Equal-area rule for segmented anodes

A wafer is plated through a thin resistive seed that is contacted at its edge. The anode facing it is cut into N concentric rings, each with its own bias. This guide derives where to put the cuts so that the largest current variation within any ring is as small as possible. At each stop, write down your own answer before you read on.

1. Premises and conventions

Wafer and seed. The wafer is a disc of radius R. Its seed has a uniform sheet resistance Rs and is contacted all round the edge r = R, where its potential is set to zero. The system is steady and axisymmetric. The seed potential at radius r is φ(r).

Anode. Ring k covers r_{k−1} < r < r_k, with r_0 = 0 and r_N = R. The insulating cuts have zero width. Ring k is an equipotential at V_k.

Local thin-gap law. Current crosses the gap perpendicular to the wafer, with no sideways flow in the electrolyte. Under ring k the current density is

i(r) = (V_k − φ(r))/ρ.   (1)

Here ρ is a constant area resistance, in Ω m². It is the sum of the gap's resistance and the slope of the linearised interface law. The constant offset of that linear law is absorbed in V_k. The sign convention is that i is positive when current flows from the electrolyte into the wafer, which is the direction of metal deposition.

Bias setting. The N biases are chosen so that the area-averaged current density under every ring has the same value i0 > 0. Section 3 proves that such biases exist.

Two quantities measure the terminal effect:

κ² = Rs/ρ,   δ = κ²R²/4 = Rs R²/(4ρ).

The weak-terminal-effect limit means leading order in small δ. The quantity to be controlled is the relative variation within ring k:

Δ_k = (largest i − smallest i under ring k)/i0.

2. How the seed shapes the current

Stop and predict: under a single ring, does the current density rise or fall towards the wafer edge?

Start with charge conservation. All current that enters the seed inside the circle of radius r must leave outward through that circle. Let K(r) be the outward sheet current, in A/m. Then

2πr K(r) = ∫₀^r i(s) 2πs ds.

Define F(r) = ∫₀^r i(s) s ds. The balance becomes K = F/r. Ohm's law in the seed reads

φ′ = −Rs K = −Rs F/r.   (2)

Within one ring V_k is constant, so differentiating (1) gives i′ = −φ′/ρ. With (2),

i′ = κ² F/r.   (3)

So i rises towards the edge wherever F is positive. The seed potential falls along the outward current path, and a lower seed potential leaves more voltage across the gap.

At a cut, V_k jumps and i jumps with it. F is an integral of i, so it stays continuous.

3. The current rises across every ring

Equation (3) needs the sign of F. Since F′ = r i, a second derivative gives F″ = i + r i′, and with (3)

F″ = F′/r + κ²F.   (4)

Stop and predict: if F is not negative at both ends of a ring, can it dip below zero in between?

Suppose it did. Then F would have a negative minimum inside the ring. At that point F′ = 0 and F″ ≥ 0. But (4) gives F″ = κ²F < 0 there, a contradiction. So F ≥ 0 throughout the ring.

The end values follow from the bias setting. Ring k contributes i0(r_k² − r_{k−1}²)/2 to F, and adding the rings from the centre outward gives

F(r_k) = i0 r_k²/2.   (5)

These values are not negative. Therefore F ≥ 0 everywhere, and by (3) i never decreases with r inside a ring. The extremes of i lie at the ring's two edges:

Δ_k = [i(r_k, inside the ring) − i(r_{k−1}, inside the ring)]/i0 = (κ²/i0) ∫ F/r dr,   (6)

with the integral taken from r_{k−1} to r_k.

The same argument shows that the required biases exist. For given V_k, equations (1) and (2) with charge conservation give φ″ + φ′/r = κ²(φ − V_k). The solutions of the homogeneous equation that are regular at r = 0 are multiples of the modified Bessel function I₀(κr), which is not zero at r = R. The condition φ(R) = 0 therefore selects one solution for each set of biases. This defines a linear map from the N biases to the N ring averages.

Suppose all ring averages vanish. Then F is zero at every r_k. The minimum argument applied to F and to −F gives F = 0 everywhere, so i = 0. By (2) φ is constant, and it is zero because φ(R) = 0. By (1) every V_k is then zero. A linear map between spaces of equal finite dimension that sends no nonzero vector to zero is invertible. Any set of ring averages can therefore be reached, including equal ones.

4. The variation within one ring

Stop and predict: a ring of fixed area can sit near the centre or near the edge. Near the edge the seed carries more current, but the ring is narrower. Which effect wins?

Define for ring k

δ_k = κ²(r_k² − r_{k−1}²)/4.   (7)

Upper bound. Inside ring k, i never decreases and has the average i0. Its average over the inner part, from r_{k−1} to r, is therefore at most i0. Together with (5) this gives

F(r) ≤ i0 r_{k−1}²/2 + i0(r² − r_{k−1}²)/2 = i0 r²/2.

Insert this in (6):

Δ_k ≤ (κ²/2) ∫ r dr = κ²(r_k² − r_{k−1}²)/4 = δ_k.

Lower bound. The largest i in the ring is at least the average i0. The smallest lies below the largest by i0Δ_k, which is at most i0δ_k. Hence i ≥ i0(1 − δ_k) throughout the ring, and

F(r) ≥ i0 r_{k−1}²/2 + i0(1 − δ_k)(r² − r_{k−1}²)/2 ≥ i0(1 − δ_k) r²/2.

Insert this in (6) to get Δ_k ≥ δ_k(1 − δ_k). Together,

δ_k(1 − δ_k) ≤ Δ_k ≤ δ_k.   (8)

Since δ_k ≤ δ, the ratio Δ_k/δ_k tends to 1 as δ tends to 0. To leading order Δ_k = δ_k.

Now read the answer to the prediction from (7). The area of ring k is A_k = π(r_k² − r_{k−1}²), so

δ_k = Rs A_k/(4πρ).   (9)

To leading order neither effect wins. The sheet current grows in proportion to r, while the width of a narrow ring of fixed area shrinks in proportion to 1/r. The product stays the same, and the variation depends on the ring's area but not on its position.

5. Where to put the cuts

Stop and predict: the variations δ_k can be traded between rings by moving the cuts. What stays fixed?

Their sum does. The terms in (7) telescope:

δ_1 + δ_2 + … + δ_N = κ²(r_N² − r_0²)/4 = κ²R²/4 = δ.

The largest of N numbers is at least their average, so

max δ_k ≥ δ/N.

Equality holds when all δ_k are equal, and in no other case: if one number lies below the average, another must lie above it. By (9), equal δ_k means equal areas. Setting r_k² − r_{k−1}² = R²/N for every k and adding from the centre gives the cut radii

r_k = R √(k/N).   (10)

The smallest achievable value of the largest within-ring variation is then, to leading order,

max Δ_k = δ/N = Rs R²/(4Nρ).   (11)

For N = 1 the same formula gives Rs R²/(4ρ). Cutting the anode into N equal areas divides the variation by N.

The bounds (8) also show how well the rule does at finite δ. Take δ ≤ 1/2 and any set of cuts, and let m be its largest δ_k, so that δ/N ≤ m ≤ 1/2. The function m(1 − m) increases on this interval. By (8), the largest Δ_k of these cuts is at least

(δ/N)(1 − δ/N).

Equal areas give at most δ/N. So no choice of cuts can reduce the largest variation below the equal-area value by more than the fraction δ/N of δ/N.

6. From one ring to the whole wafer

Equation (11) concerns the variation within a ring. The whole wafer could still be less uniform if the current ranges of different rings were offset from one another.

Stop and predict: when every ring has the same average current, do the ranges line up?

To leading order F = i0 r²/2, so (3) becomes i′ = κ² i0 r/2. Integrate, and fix the constant by requiring the average i0 over the ring:

i(r) = i0[1 + κ²(r² − m_k)/4],

where m_k is the area average of r² over ring k:

m_k = ∫ r²·2r dr/(r_k² − r_{k−1}²) = (r_k⁴ − r_{k−1}⁴)/[2(r_k² − r_{k−1}²)] = (r_k² + r_{k−1}²)/2.

This is midway between the end values of r². The extremes of i in ring k are therefore i0(1 − δ_k/2) and i0(1 + δ_k/2), placed symmetrically about i0. The ranges of all rings share one centre, and the widest of them contains the others. The peak-to-peak relative variation over the whole wafer thus equals max δ_k. With equal areas all ranges coincide, and the whole-wafer value is Rs R²/(4Nρ) too.

7. The biases that do it

Average (1) over ring k. This gives V_k = ρ i0 + (area average of φ over ring k). To leading order (2) reads φ′ = −Rs i0 r/2, and with φ(R) = 0

φ(r) = Rs i0(R² − r²)/4.

Hence V_k = ρ i0 + Rs i0(R² − m_k)/4.

Stop and predict: which ring needs the highest bias?

The innermost, since m_k is smallest there. For equal areas m_k = R²(k − 1/2)/N, so neighbouring rings differ by a constant step:

V_k − V_{k+1} = Rs i0 R²/(4N).   (12)

8. Two rings facing a 200 mm wafer

The model wafer has a diameter of 200 mm and a copper seed 80 nm thick. The film resistivity is assumed to be 30 Ω nm, the area resistance ρ is assumed to be 50 Ω cm², and the mean current density i0 is assumed to be 5 mA/cm². The results below belong to this model.

Sheet resistance. Resistivity divided by thickness gives Rs = 0.375 Ω.

One undivided anode. With R = 100 mm,

δ = Rs R²/(4ρ) = 18.8 %.

This is below one half, as the finite-δ statement in section 5 requires.

Stop and predict: should the single cut for two rings lie at half the radius?

Equation (10) puts it at R/√2 = 70.7 mm. The inner disc then has a radius of 70.7 mm, and the outer ring is 29.3 mm wide. Their areas are equal, and (11) gives a leading-order variation of

δ/2 = 9.38 %.

A cut at half the radius would give the outer ring three quarters of the area. Its leading-order variation would be 3δ/4 = 14.1 %.

Which position of the single cut makes the larger of the two ring variations as small as possible? The plot shows the leading-order variations δ_1 and δ_2 against the cut radius r_1, with R = 100 mm and δ = 18.8 % held fixed. Moving the cut outward raises δ_1 and lowers δ_2, so the larger of the two is smallest where the curves cross, at R/√2 and not at R/2.

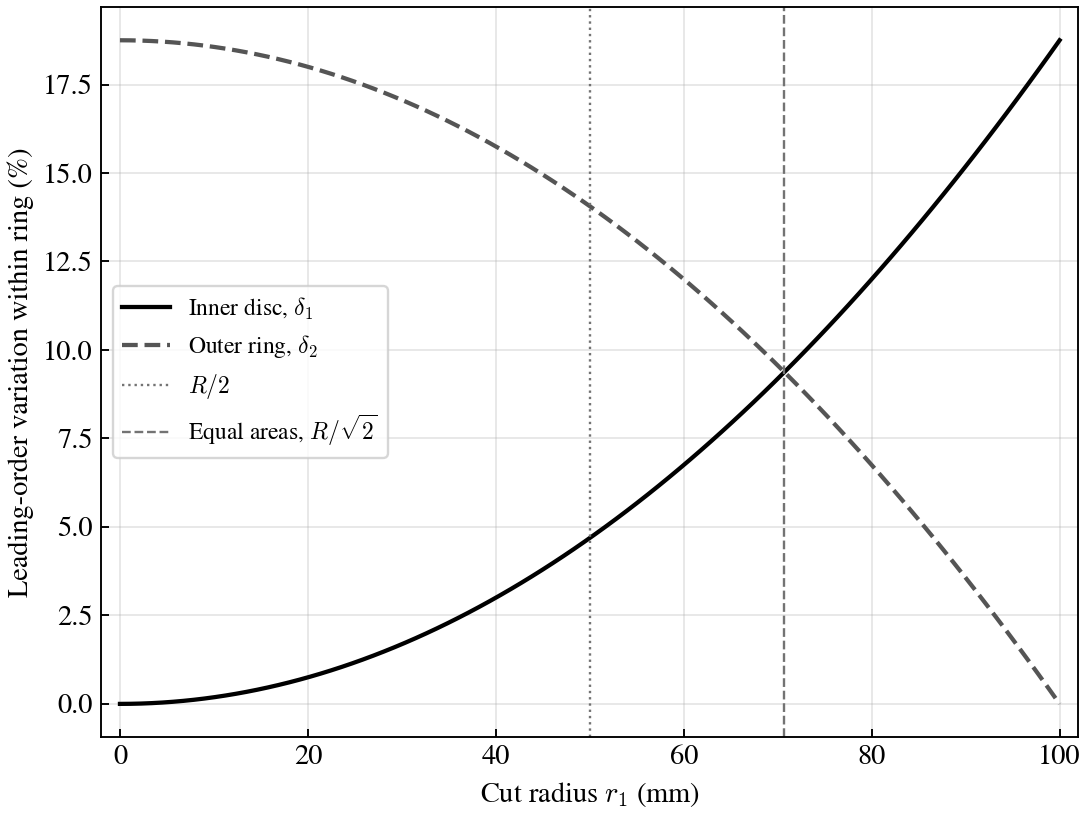

Bias. From (12) with N = 2, the inner disc must be biased above the outer ring by Rs i0 R²/8 = 23.4 mV.

Check without the weak-effect approximation. Equation (3) can be written r i′ = κ²F. Differentiating and using F′ = r i gives

i″ + i′/r = κ² i.

Its solutions are combinations of the modified Bessel functions I₀(κr) and K₀(κr). From (3) and (5), the slope at each ring edge is i′(r_k) = κ² i0 r_k/2. The inner disc must be regular at the centre, so

i(r) = i0 κr_1 I₀(κr)/[2 I₁(κr_1)].

In the outer ring, the slopes at r_1 and R fix the two coefficients. Evaluating these solutions for the model gives:

Inner disc: Δ_1 = 9.16 %
Outer ring: Δ_2 = 9.33 %
Whole wafer, peak to peak: 9.33 %
One undivided anode: 17.9 %

Both ring values lie between the bounds in (8), which are 8.50 % and 9.38 %. For this model, one cut at R/√2 with the matching bias step lowers the peak-to-peak variation from 17.9 % to 9.33 %.